# The Dzyaloshinskii–Larkin solution in one dimension

## Premises and conventions

**Student:** The self-energy is a product of the propagator $G$, the screened interaction $W$ and the vertex $\Gamma$, and the equation for $\Gamma$ contains the derivative of that same self-energy. $GW$ breaks the circle by setting $\Gamma=1$. How can the equations close if the vertex is kept?

**Lecturer:** They close under two premises. The first is linear dispersion. An infinite wire at zero temperature carries $N$ flavours of fermions, labelled $\sigma$; $N=1$ is the spinless case. Each flavour has right movers ($r=+1$) and left movers ($r=-1$) of energy $rvk$. Here $v$ is the Fermi velocity, $k$ is measured from the Fermi point of the branch, and $\hbar=1$. The branches extend over all $k$, and the free ground state fills their negative energies.

The second premise is forward scattering: the interaction changes neither branch nor flavour. We take

$$H=\sum_{r,\sigma}\int dx\,\psi_{r\sigma}^\dagger(-irv\,\partial_x)\psi_{r\sigma}+\frac12\int\frac{dq}{2\pi}\,V(q)\rho(q)\rho(-q).\tag{1}$$

The total density $\rho$ is measured from its free ground-state value, so there is no Hartree term. $V(q)$ is even and non-negative, equals $V(0)+O(|q|)$ at small $q$ with $V(0)>0$, and decays exponentially at large $|q|$. The particle number of each branch commutes with $H$. We define $G$ by its perturbation series, summed to all orders.

**Student:** The signs will depend on your conventions. What are they?

**Lecturer:** Use imaginary time and $G(x,\tau)=-\langle T\psi(x,\tau)\psi^\dagger(0,0)\rangle$ for one branch and flavour. Write $p=(k,\nu)$ and $Q=(q,\omega)$, with plane waves $e^{i\theta}$, $\theta=qx-\omega\tau$, and $\int_Q=\int dq\,d\omega/(2\pi)^2$. Frequency integrals have symmetric limits, and each interaction line carries a factor $-V$. Define

$$D_r=\partial_\tau-irv\,\partial_x,\qquad d_r(Q)=i\omega-rvq,$$

so that $D_re^{i\theta}=-d_re^{i\theta}$. The free propagator obeys $D_rG_0=-\delta(x)\delta(\tau)$ and is

$$G_0(p)=\frac{1}{d_r(p)},\qquad G_0(x,\tau)=-\frac{1}{2\pi(v\tau-irx)}.\tag{2}$$

## One fermion line in a field

**Student:** A diagram can attach any number of interaction lines to a fermion line, in any order. How do you sum those?

**Lecturer:** Replace their ends by a potential $\varphi(x,\tau)$, localized in space and time. With $1$ and $2$ denoting space-time points, the propagator in this potential obeys $(D_r+\varphi)G_\varphi(1,2)=-\delta(1-2)$. Because $D_r$ is of first order, the product rule gives the solution

$$G_\varphi(1,2)=G_0(1-2)\,e^{f(1)-f(2)},\qquad f(Q)=\frac{\varphi(Q)}{d_r(Q)}.\tag{3}$$

Indeed, $D_rf=-\varphi$ cancels the potential, and the exponential equals one where the delta function acts.

**Student:** You could add a solution of the homogeneous equation.

**Lecturer:** Multiplied by $e^{-f}$, it would be annihilated by $D_r$. That is the Cauchy–Riemann condition in the variable $v\tau-irx$, and an entire function that decays at infinity vanishes by Liouville's theorem. So (3) is the decaying solution. It uses both premises: linear dispersion makes the operator first order, and forward scattering lets each branch absorb the potential in its own factor $e^f$.

## Closed loops

**Student:** Then the potential seems to do nothing to the density. Set $1=2$ in (3) and the exponential disappears.

**Lecturer:** But $G_0$ diverges there. We define the density by taking equal times, separating the points by $s$, subtracting the free value and letting $s\to0$. Since $G_0(s,0)=1/(2\pi irs)$,

$$\delta\rho_r=\lim_{s\to0}\frac{e^{f(x,\tau)-f(x-s,\tau)}-1}{2\pi irs}=\frac{\partial_xf}{2\pi ir}.$$

The quadratic and higher terms of the exponential carry at least $s^2$ and drop out. In Fourier space,

$$\delta\rho_r(Q)=\Pi_r(Q)\,\varphi(Q),\qquad \Pi_r(Q)=\frac{rq}{2\pi\,d_r(Q)}.\tag{4}$$

The density is linear in $\varphi$ at any strength of $\varphi$. Its term of order $\varphi^{m-1}$ is the closed loop with $m$ legs, summed over the orderings of the legs. That sum therefore vanishes for every $m>2$.

**Student:** I would like to see a triangle cancel without that limit.

**Lecturer:** Take right movers and abbreviate $d_j=d_+(Q_j)$. Split the product of three propagators into partial fractions. The frequency integral turns each fraction into $n_0-\tfrac12$, where $n_0$ is the free occupation at the corresponding momentum. The three coefficients add to zero, so differences of occupations remain, and $\int dk\,[n_0(k+q)-n_0(k)]=-q$. Hence

$$L_{12}=\int_pG_0(p)G_0(p+Q_1)G_0(p+Q_1+Q_2)=\frac{1}{2\pi}\left[\frac{q_1}{d_1d_2}-\frac{q_1+q_2}{(d_1+d_2)d_2}\right].$$

Add the other ordering, $L_{21}$. The first terms in the brackets sum to $(q_1+q_2)/(d_1d_2)$ and the second terms to its negative, so $L_{12}+L_{21}=0$.

## The screened interaction

**Student:** Surely the polarization bubble still gets self-energy and vertex corrections.

**Lecturer:** Each such correction contains a loop with more than two legs, and it cancels against the diagrams that differ from it in the order of those legs. The irreducible polarization is the bare bubble, (4) summed over branches and flavours:

$$\Pi(Q)=N(\Pi_++\Pi_-)=-\frac{N}{\pi}\,\frac{vq^2}{\omega^2+v^2q^2}.$$

The random-phase approximation for $W$ thus holds to all orders in $V$ for the Hamiltonian (1):

$$W(Q)=\frac{V}{1-V\Pi}=V(q)\,\frac{\omega^2+v^2q^2}{\omega^2+u^2q^2},\qquad u(q)=v\sqrt{1+\frac{NV(q)}{\pi v}}.\tag{5}$$

Its poles, $i\omega=\pm uq$, describe a charge wave of velocity $u$. We define the interaction parameter as

$$K=\frac{v}{u(0)}=\left[1+\frac{NV(0)}{\pi v}\right]^{-1/2}.\tag{6}$$

Every surviving diagram for $G$ is now a single open line whose legs are joined in pairs by $W$. Equivalently, $G=\langle G_\varphi\rangle$, where the brackets mean that we expand in $\varphi$ and pair the potentials in all ways, each pair giving $-W$.

## The Ward identity

**Student:** Next you will invoke separate conservation of the branches. But (4) says $d_r\,\delta\rho_r=rq\varphi/2\pi$. That is a continuity equation with a source.

**Lecturer:** The source vanishes at $q=0$, so the number in each branch is conserved. At finite $q$ it is the two-leg loop, which we have put into the screening. We must therefore define $\Gamma$ as the response to the total, screened probe potential $\varphi_{\rm t}$:

$$\delta G(p+Q,p)=G(p+Q)\,\Gamma(p+Q,p)\,G(p)\,\varphi_{\rm t}(Q).$$

A probe attached to a two-leg loop is already counted in $\varphi_{\rm t}$, and one attached to a larger loop cancels. What remains is the probe on the open line. Since $f$ is linear in the potential, the probe's factor in (3) comes out of the pairing, and the interacting propagator becomes $G(1-2)\,e^{f_{\rm t}(1)-f_{\rm t}(2)}$ with $f_{\rm t}=\varphi_{\rm t}/d_r$.

To first order, $\delta G=G(1-2)[f_{\rm t}(1)-f_{\rm t}(2)]$. For incoming $p$ and outgoing $p+Q$, the first term transfers $Q$ after the propagation and the second before it, so

$$\delta G(p+Q,p)=\frac{G(p)-G(p+Q)}{d_r(Q)}\,\varphi_{\rm t}(Q).$$

Equate the two expressions and divide by $G(p+Q)G(p)\varphi_{\rm t}$:

$$\boxed{\Gamma(p+Q,p)=\frac{G^{-1}(p+Q)-G^{-1}(p)}{i\omega-rvq}}\tag{7}$$

Continuing $i\omega\to\omega$ gives the real-frequency denominator $\omega-vq$ for right movers and $\omega+vq$ for left movers. Inserting $G_0$ returns $\Gamma=1$.

## Solving Dyson's equation

**Student:** You have traded the unknown $\Gamma$ for the unknown $G^{-1}$. Why is that progress?

**Lecturer:** Because the inverses cancel. The self-energy is

$$\Sigma(p)=-\int_QW(Q)\,G(p+Q)\,\Gamma(p+Q,p),$$

and Dyson's equation, $G_0^{-1}G=1+\Sigma G$, becomes

$$d_r(p)\,G(p)=1-\int_QW(Q)\,\frac{G(p)-G(p+Q)}{d_r(Q)}.$$

Under $Q\to-Q$, $W$ is even and $d_r$ is odd, so the term containing $G(p)$ integrates to zero. We are left with a closed linear equation:

$$d_r(p)\,G(p)=1+\int_Q\frac{W(Q)}{d_r(Q)}\,G(p+Q).\tag{8}$$

The convolution is a product in space and time. Transforming, and replacing $Q$ by $-Q$ in the integral, gives

$$-D_rG=\delta(x)\delta(\tau)-G\int_Q\frac{W}{d_r}\,e^{i\theta}.$$

Put $G=G_0e^B$ with $B(0,0)=0$. The delta functions match, and $D_rB=\int_QWe^{i\theta}/d_r$. Using $D_re^{i\theta}=-d_re^{i\theta}$ and the evenness of $W/d_r^2$, we obtain

$$\boxed{G=G_0\,e^{B},\qquad B(x,\tau)=\int_Q\frac{W(Q)\,(1-\cos\theta)}{(i\omega-rvq)^2}}\tag{9}$$

**Student:** This time you cannot demand that $B$ decay. What excludes a homogeneous addition?

**Lecturer:** The direct pairing of (3). By Wick's theorem, $\langle e^{f(1)-f(2)}\rangle=\exp\{\tfrac12\langle[f(1)-f(2)]^2\rangle\}$. A pair of $f$'s gives $-W/[d_r(Q)d_r(-Q)]=W/d_r^2$, and the two end points supply $|e^{i\theta}-1|^2=2(1-\cos\theta)$. The exponent is the $B$ of (9), with nothing added.

**Student:** Which part of this would $GW$ have given me, with the same $W$?

**Lecturer:** The first-order term $G_0B$ is the diagram $G_0\Sigma G_0$ with $\Sigma=-\int_QWG_0$. The second-order term $G_0B^2/2$ collects three pairings: two $W$ lines in succession, nested, and crossed. Iterating Dyson's equation with $\Gamma=1$ produces the first two. The crossed one comes from the vertex (7).

## The frequency integral

**Student:** The integrand of (9) seems to have a double pole at the free velocity.

**Lecturer:** The numerator of $W$ removes one power. Take $r=+1$; left movers follow from $x\to-x$. With $z=i\omega$, and $V=\pi(u^2-v^2)/(Nv)$ from (5),

$$\frac{W}{(z-vq)^2}=\frac{V\,(z+vq)}{(z-vq)(z-uq)(z+uq)}=\frac{2\pi}{Nq}\left[\frac{1+\gamma}{z-uq}-\frac{\gamma}{z+uq}-\frac{1}{z-vq}\right],$$

where the residues have been expressed through

$$\gamma(q)=\frac{(u-v)^2}{4uv},\qquad 1+\gamma=\frac{(u+v)^2}{4uv}.\tag{10}$$

For $\tau>0$, the integral $\int\frac{d\omega}{2\pi}\,e^{-i\omega\tau}/(i\omega-\epsilon)$ equals $-e^{-\epsilon\tau}$ if $\epsilon>0$ and zero if $\epsilon<0$. The first and third fractions therefore contribute for $q>0$, and the second for $q<0$. Write $1-e^{i\theta}$ in place of $1-\cos\theta$; the constant term is the negative of the oscillating one evaluated at $x=0$, $\tau\to0^+$. Folding negative $q$ onto positive $q$ gives

$$B=\frac1N\int_0^\infty\frac{dq}{q}\left[(1+\gamma)e^{-q(u\tau-ix)}+\gamma\,e^{-q(u\tau+ix)}-e^{-q(v\tau-ix)}-2\gamma\right].$$

Setting $\tau=it$ gives $G(x,t)=G_0(x,t)\,e^{B(x,t)}$ for real times $t>0$, with

$$B(x,t)=\frac1N\int_0^\infty\frac{dq}{q}\left[(1+\gamma)e^{iq(x-ut)}+\gamma\,e^{-iq(x+ut)}-e^{iq(x-vt)}-2\gamma\right].\tag{11}$$

The bracket vanishes at $q=0$, and at large $q$ we have $\gamma\to0$ and $u\to v$ exponentially, so the integral converges.

## The exponent

**Student:** I still see no power law.

**Lecturer:** Set $t=0$ in (11):

$$B(x,0)=-\frac2N\int_0^\infty\frac{dq}{q}\,\gamma(q)\,(1-\cos qx).$$

Choose the fall-off of $V(q)$ so that $\gamma(q)=\gamma(0)e^{-a|q|}$, with a range $a$. This defines $V(q)$, because $\gamma$ increases monotonically with $V$. Differentiating with respect to $x$ leaves $\int_0^\infty e^{-aq}\sin qx\,dq=x/(x^2+a^2)$. Integrating back from $B(0,0)=0$ gives

$$e^{B(x,0)}=\left(1+\frac{x^2}{a^2}\right)^{-\alpha/2},\tag{12}$$

with $\alpha=2\gamma(0)/N$. By (6) and (10),

$$\boxed{\alpha=\frac{1}{2N}\left(K+\frac1K-2\right)}\tag{13}$$

For spinless fermions this is $\alpha=(K+1/K-2)/2$. The equal-time propagator decays as $|x|^{-1-\alpha}$, where the free one decays as $|x|^{-1}$.

**Student:** You picked a convenient cutoff. Does $\alpha$ depend on it?

**Lecturer:** For any other allowed $V(q)$ with the same $V(0)$, the function $[\gamma(q)-\gamma(0)e^{-aq}]/q$ is integrable on $q>0$. By the Riemann–Lebesgue lemma, its contribution to $B$ tends to a constant at large $|x|$. That changes the prefactor of the power law and leaves $\alpha$ as it is.

## The momentum distribution

**Student:** And what happens to the step at the Fermi point?

**Lecturer:** The occupation of right movers is $n(k)=\int dx\,e^{-ikx}G(x,0^-)$. From (2), $G_0(x,0^-)=1/[2\pi i(x-i0)]$, which is a principal value plus $\tfrac12\delta(x)$. Since $B(x,0)$ is even,

$$n(k)=\frac12-\frac1\pi\int_0^\infty dx\,\frac{\sin kx}{x}\,e^{B(x,0)}.\tag{14}$$

Insert (12) and substitute $y=|k|x$. The integral becomes

$$\operatorname{sgn}(k)\,|ka|^\alpha\int_0^\infty dy\,\frac{\sin y}{y\,(y^2+k^2a^2)^{\alpha/2}}.$$

For $0<\alpha<1$, dominated convergence lets us put $k=0$ under the integral sign. The Mellin transform of the sine then gives, as $k\to0$,

$$n(k)\simeq\frac12-C\operatorname{sgn}(k)\,|ka|^\alpha,\qquad C=\frac{\Gamma_{\rm E}(1-\alpha)\sin(\pi\alpha/2)}{\pi\alpha},\tag{15}$$

where $\Gamma_{\rm E}$ is Euler's gamma function. The occupation is continuous at $k=0$. The quasiparticle weight, defined as the height of the jump, is zero.

**Student:** But (13) exceeds one for small enough $K$, and $C$ diverges at $\alpha=1$.

**Lecturer:** For $\alpha>1$, $e^{B(x,0)}$ is integrable, so we may replace $\sin kx$ by $kx$ in (14). The leading term is then linear: $n-\tfrac12\simeq-(k/\pi)\int_0^\infty e^{B(x,0)}dx$. The exponent $\alpha$ still governs the decay (12), but the form (15) requires $\alpha<1$.

For finite $k>0$, close the contour of the Fourier integral in the lower half-plane. The pole at $x=i0$ lies outside it. Across the cut $x=-iay$, $y>1$, the function (12) jumps by $2i\sin(\pi\alpha/2)\,(y^2-1)^{-\alpha/2}$. For $0<\alpha<2$ this gives

$$n(k)=\frac{\sin(\pi\alpha/2)}{\pi}\int_1^\infty\frac{e^{-kay}\,dy}{y\,(y^2-1)^{\alpha/2}},\tag{16}$$

and (14) supplies $n(-k)=1-n(k)$.

## A model metallic nanotube

**Student:** On which side of $\alpha=1$ does a nanotube fall?

**Lecturer:** Take a model tube that obeys (1), inside a coaxial metal gate. All its parameters are assumed, so the results belong to the model. It has $N$ = 4 flavours, from two spins and two valleys, and a Fermi velocity of 8.0 × 10⁵ m/s. The tube radius is $R$ = 0.7 nm, the gate radius is $R_g$ = 50 nm, the dielectric between them has $\varepsilon_r$ = 2, and the range is $a$ = 50 nm.

Gauss's law gives the capacitance per length $c_g=2\pi\varepsilon_r\varepsilon_0/\ln(R_g/R)$. Equating the charging energy per length, $(e\rho)^2/2c_g$, to $V(0)\rho^2/2$ and restoring $\hbar$ in (6), we have

$$V(0)=\frac{e^2\ln(R_g/R)}{2\pi\varepsilon_r\varepsilon_0},\qquad K=\left[1+\frac{NV(0)}{\pi\hbar v}\right]^{-1/2}.$$

This gives $V(0)$ = 6.15 eV nm and $K$ = 0.251, so the charge wave travels at $u(0)$ = 3.19 × 10⁶ m/s.

**Student:** With that $K$, the spinless formula gives $\alpha$ = 1.12. That exceeds one, so I would predict a finite slope at the Fermi point.

**Lecturer:** That value belongs to a single flavour with the same $K$. Here the charge wave is shared among four flavours, and (13) gives $\alpha$ = 0.279. This is below one, so (15) applies, with $C$ = 0.613. The occupations above the Fermi point are:

| $ka$ | $n(k)$ from (16) | leading form (15) |
|---|---|---|
| 0.1 | 0.194 | 0.178 |
| 0.01 | 0.332 | 0.331 |
| 0.001 | 0.411 | 0.411 |

The two columns approach each other as $k$ decreases. In the model tube the unit step of the free gas is replaced by a continuous curve that passes through $n=\tfrac12$ with infinite slope, as a power law of exponent 0.279.

The free step is rounded on both sides of the Fermi point in the plot of $n(k)$ against $ka$ at $K$ = 0.251. For the tube, with $N$ = 4, the leading form (15) follows the full result (16) near $k=0$ and departs from it as $|ka|$ grows. A single flavour with the same $K$ has $\alpha$ = 1.12, and its occupation, also from (16), crosses $n=\tfrac12$ with a finite slope.

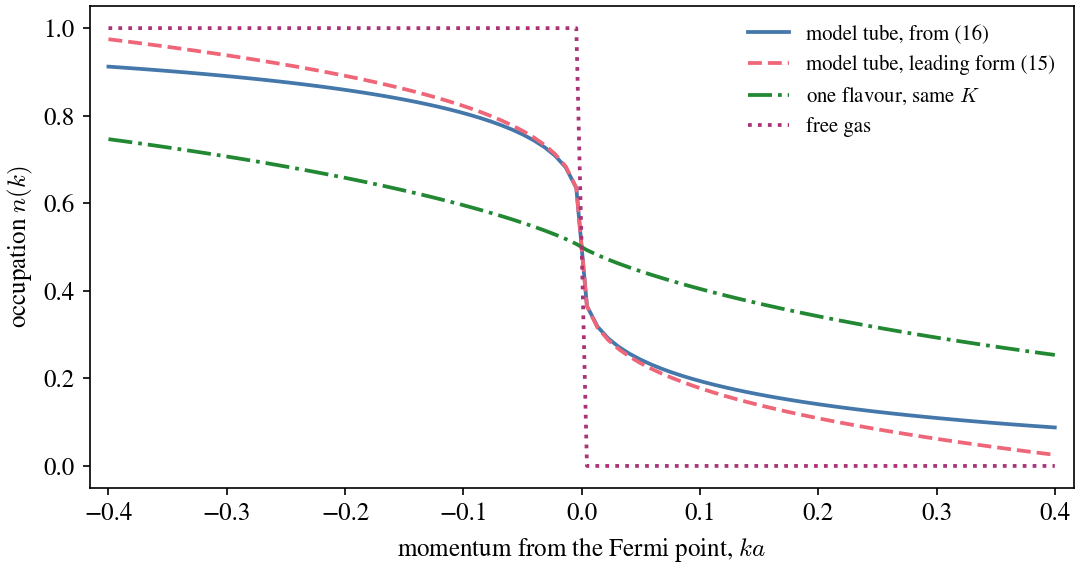

